Effective capacitance of a resistively shielded load

1. Circuit, premises and definition

A driver feeds a wire through a high-resistance tungsten via. Its load is represented by a pi circuit. The capacitance C2 connects the driver output to ground. The resistance R of the via connects the driver output to a far node, and the capacitance C1 connects the far node to ground. The task is to replace these three elements by one grounded capacitor that takes the same charge from the driver during the output transition.

The derivation rests on three premises.

(a) R, C1 and C2 are positive constants, independent of voltage and time, and no other element is connected to the two nodes.

(b) The voltage v(t) of the driver output is a linear ramp of duration T and height V > 0:

v(t) = V t/T for 0 ≤ t ≤ T, and v(t) = V for t ≥ T.

(c) Both capacitors are uncharged at t = 0.

The current i(t) is counted positive when it flows from the driver into the load, and q(t) is the charge delivered between time 0 and time t. The voltage of the far node is u(t), measured from ground like v(t).

The effective capacitance Ceff is defined by equal charge at the end of the ramp. A single capacitor Ceff, uncharged at t = 0 and driven by the same v(t), holds the charge Ceff V at t = T. The definition is therefore

Ceff = q(T)/V.   (1)

2. Voltage of the far node

The current through R charges C1, so Kirchhoff's current law at the far node reads

C1 du/dt = (v − u)/R.

With the time constant τ = R C1, this becomes during the ramp

du/dt + u/τ = V t/(T τ),   u(0) = 0.   (2)

Multiplication by exp(t/τ) turns the left side into the derivative of a product:

d/dt [u exp(t/τ)] = (V/(T τ)) t exp(t/τ).

Integration from 0 to t, with u(0) = 0, gives

u(t) exp(t/τ) = (V/(T τ)) ∫₀ᵗ w exp(w/τ) dw.

Integration by parts evaluates the integral:

∫₀ᵗ w exp(w/τ) dw = τ t exp(t/τ) − τ² [exp(t/τ) − 1].

Division by exp(t/τ) then yields

u(t) = (V/T) { t − τ [1 − exp(−t/τ)] },   0 ≤ t ≤ T.   (3)

To verify this, differentiate (3): du/dt = (V/T)[1 − exp(−t/τ)]. Adding u to τ du/dt cancels the terms in τ and leaves V t/T, as (2) requires. The bracket in (3) vanishes at t = 0, so the initial condition also holds.

3. Charge delivered and the effective capacitance

The driver current divides between C2 and R. The part through R equals C1 du/dt, so

i(t) = C2 dv/dt + C1 du/dt = (V/T) { C2 + C1 [1 − exp(−t/τ)] }.   (4)

At the start of the ramp the current is C2 V/T, because the far node has not begun to move. The contribution of C1 then grows with the time constant τ.

Integrating (4) over the ramp requires

∫₀ᵀ [1 − exp(−t/τ)] dt = T − τ [1 − exp(−T/τ)].

The delivered charge is therefore

q(T) = V { C2 + C1 [1 − (τ/T)(1 − exp(−T/τ))] }.

Definition (1), with τ = R C1 restored, gives the result:

Ceff = C2 + C1 [1 − (R C1/T)(1 − exp(−T/(R C1)))].   (5)

The height V has cancelled because the circuit is linear. Equation (5) also has a direct reading in terms of current. Under the ramp a single capacitor Ceff draws the constant current Ceff V/T, and by (1) this equals the average of i(t) over 0 ≤ t ≤ T.

4. The shielding function

Define x = T/τ, the ramp duration in units of the time constant, and

s(x) = 1 − [1 − exp(−x)]/x.   (6)

Then Ceff = C2 + C1 s(x). Setting t = T in (3) shows that s(x) = u(T)/V: the counted fraction of C1 is the fraction of the swing that the far node has completed when the ramp ends.

Since ∫₀¹ exp(−x y) dy = [1 − exp(−x)]/x, the function has the integral form

s(x) = ∫₀¹ [1 − exp(−x y)] dy.   (7)

For x > 0 the integrand lies between 0 and 1 when 0 < y ≤ 1. Hence 0 < s(x) < 1 and

C2 < Ceff < C1 + C2.   (8)

Differentiation under the integral gives

ds/dx = ∫₀¹ y exp(−x y) dy > 0,
d²s/dx² = −∫₀¹ y² exp(−x y) dy < 0.   (9)

Thus s rises with x and is strictly concave. At fixed C1 and C2, a longer ramp raises Ceff, and a larger via resistance lowers it.

Slow ramp. As x → ∞, the fraction in (6) tends to zero and Ceff tends to C1 + C2. For finite x,

Ceff = C1 + C2 − (R C1²/T)[1 − exp(−T/(R C1))].

Fast ramp. For z > 0, integrating the inequalities 1 − w < exp(−w) < 1 from w = 0 to w = z gives

z − z²/2 < 1 − exp(−z) < z.

With z = x y, integration over y from 0 to 1 gives

x/2 − x²/6 < s(x) < x/2.   (10)

As x → 0, s(x) tends to zero and Ceff tends to C2. The upper bound in (10), multiplied by C1, becomes

Ceff − C2 < T/(2R).   (11)

The right side does not contain C1. It is the charge, divided by V, that would pass through R if the far node stayed at ground throughout the ramp: the average current would then be V/(2R), for a time T. The actual far node rises, which reduces the voltage across R and hence the charge.

The shielding function s(x), the counted fraction of C1, is plotted against x = T/τ together with the smaller of its two upper bounds, x/2 and 1. It follows x/2 for fast ramps and approaches 1 for slow ones. At x = 2, where the two bounds meet, s is only 0.57, so neither limit is a good approximation there.

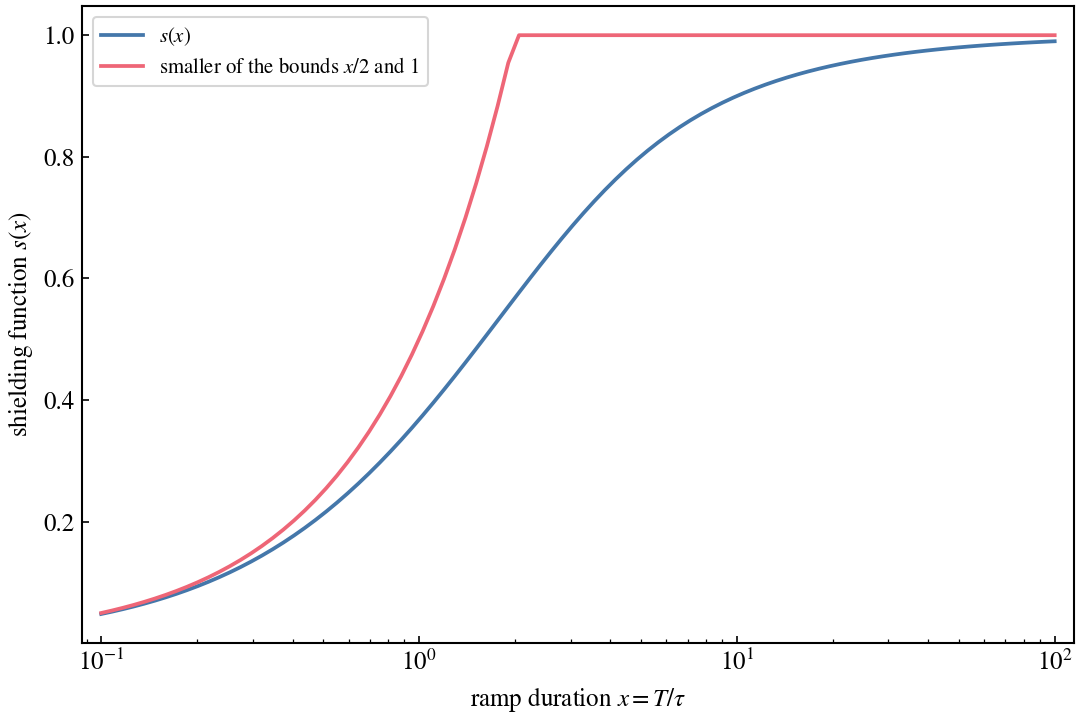

5. What equal charge preserves

Definition (1) matches the total charge at t = T. It does not match the current at each instant. Integrating (4) up to an earlier time t and dividing by v(t) gives

q(t)/v(t) = C2 + C1 s(t/τ),   0 < t ≤ T.   (12)

Because s increases, this ratio is smaller than Ceff before the ramp ends. Matching the charge at half swing, for example, would give C2 + C1 s(T/(2τ)) in place of (5). The time of matching is therefore part of the definition.

The charge difference between the equivalent capacitor and the pi load is

Ceff v(t) − q(t) = (V C1 τ/T) { 1 − exp(−t/τ) − (t/T)[1 − exp(−T/τ)] }.   (13)

It vanishes at t = 0 and t = T and is positive between them, by (12). The equivalent capacitor takes its charge earlier, and the pi load catches up at the end of the ramp.

This difference in timing affects the work done at the output terminal. Let A be the work ∫₀ᵀ v i dt delivered to the pi load. The equivalent capacitor receives Ceff V²/2. Integrating t[1 − exp(−t/τ)] by parts and subtracting gives

A − Ceff V²/2 = C1 V² { [1 + exp(−x)]/(2x) − [1 − exp(−x)]/x² }.   (14)

The left side is positive: integration by parts also writes it as (V/T) ∫₀ᵀ [Ceff v(t) − q(t)] dt, whose integrand is positive inside the ramp. Equal charge therefore does not imply equal work.

After the ramp the output stays at V, and the far node relaxes as

u(t) = V − [V − u(T)] exp(−(t − T)/τ),   t ≥ T.

The charge still to be delivered after t = T is C1 [V − u(T)] = (C1 + C2 − Ceff)V. Resistive shielding postpones this part of the charge; it does not remove it.

6. Ramp duration that depends on the load

Equation (5) takes T as known. For a driver whose ramp duration depends on its load, a further relation is needed. Let the driver be described by

T = T0 + K C   (15)

when it is loaded by a single capacitance C, with positive constants T0 and K. The closing premise is that the pi load produces the ramp duration belonging to C = Ceff. Equation (5) then becomes a condition on C:

C = G(C),   G(C) = C2 + C1 s((T0 + K C)/τ).   (16)

Any positive solution lies between C2 and C1 + C2, because 0 < s < 1. The difference G(C) − C is positive at C = C2 and negative at C = C1 + C2. By continuity it has a zero between them.

That zero is unique. By (9), G(C) − C is concave. Suppose it had two zeros in the interval, C′ < C″. The point C′ lies between C2 and C″, so concavity would require the value at C′ to be at least a weighted mean, with positive weights, of the positive value at C2 and the zero at C″. The value at C′ would then be positive, a contradiction.

The solution can be reached by iteration. Start from C = C1 + C2 and replace C repeatedly by G(C). The first step lowers C. Since G is increasing, each later step also lowers it, while no step passes below the solution. The decreasing sequence has a limit, which by continuity satisfies (16) and is therefore the unique solution.

7. Numerical illustration: driver behind a tungsten via

Consider a model of a driver behind a high-resistance tungsten via. The via has an assumed resistance R = 1000 Ω. The assumed capacitances are C1 = 10 fF beyond the via and C2 = 2 fF at the driver output. The driver follows (15) with assumed constants T0 = 5 ps and K = 2 ps/fF. The voltage swing is given as V = 0.7 V. The results belong to this model circuit and are not material properties of tungsten.

The time constant is τ = R C1 = 10 ps. Iteration starts with the total capacitance. Each line below lists a capacitance and the ramp duration that (15) assigns to it. The capacitance in each of steps 1 to 3 follows from inserting the duration in the line before it into (5); the last line is the solution of (16).

Start: C = 12.00 fF, T = 29.00 ps
Step 1: C = 8.741 fF, T = 22.48 ps
Step 2: C = 8.022 fF, T = 21.04 ps
Step 3: C = 7.827 fF, T = 20.65 ps
Solution of (16): C = 7.750 fF, T = 20.50 ps

At the solution, x = T/τ = 2.05 and s(x) = 0.575. The effective capacitance is

Ceff = C2 + C1 s(x) = 7.75 fF,

which is 64.6 % of the total capacitance C1 + C2.

By the end of the ramp the driver has delivered Ceff V = 5.42 fC. A further (C1 + C2 − Ceff)V = 2.98 fC passes through the via afterwards. In this model, shielding by the via shortens the output ramp from the 29 ps assigned to the total capacitance to 20.5 ps.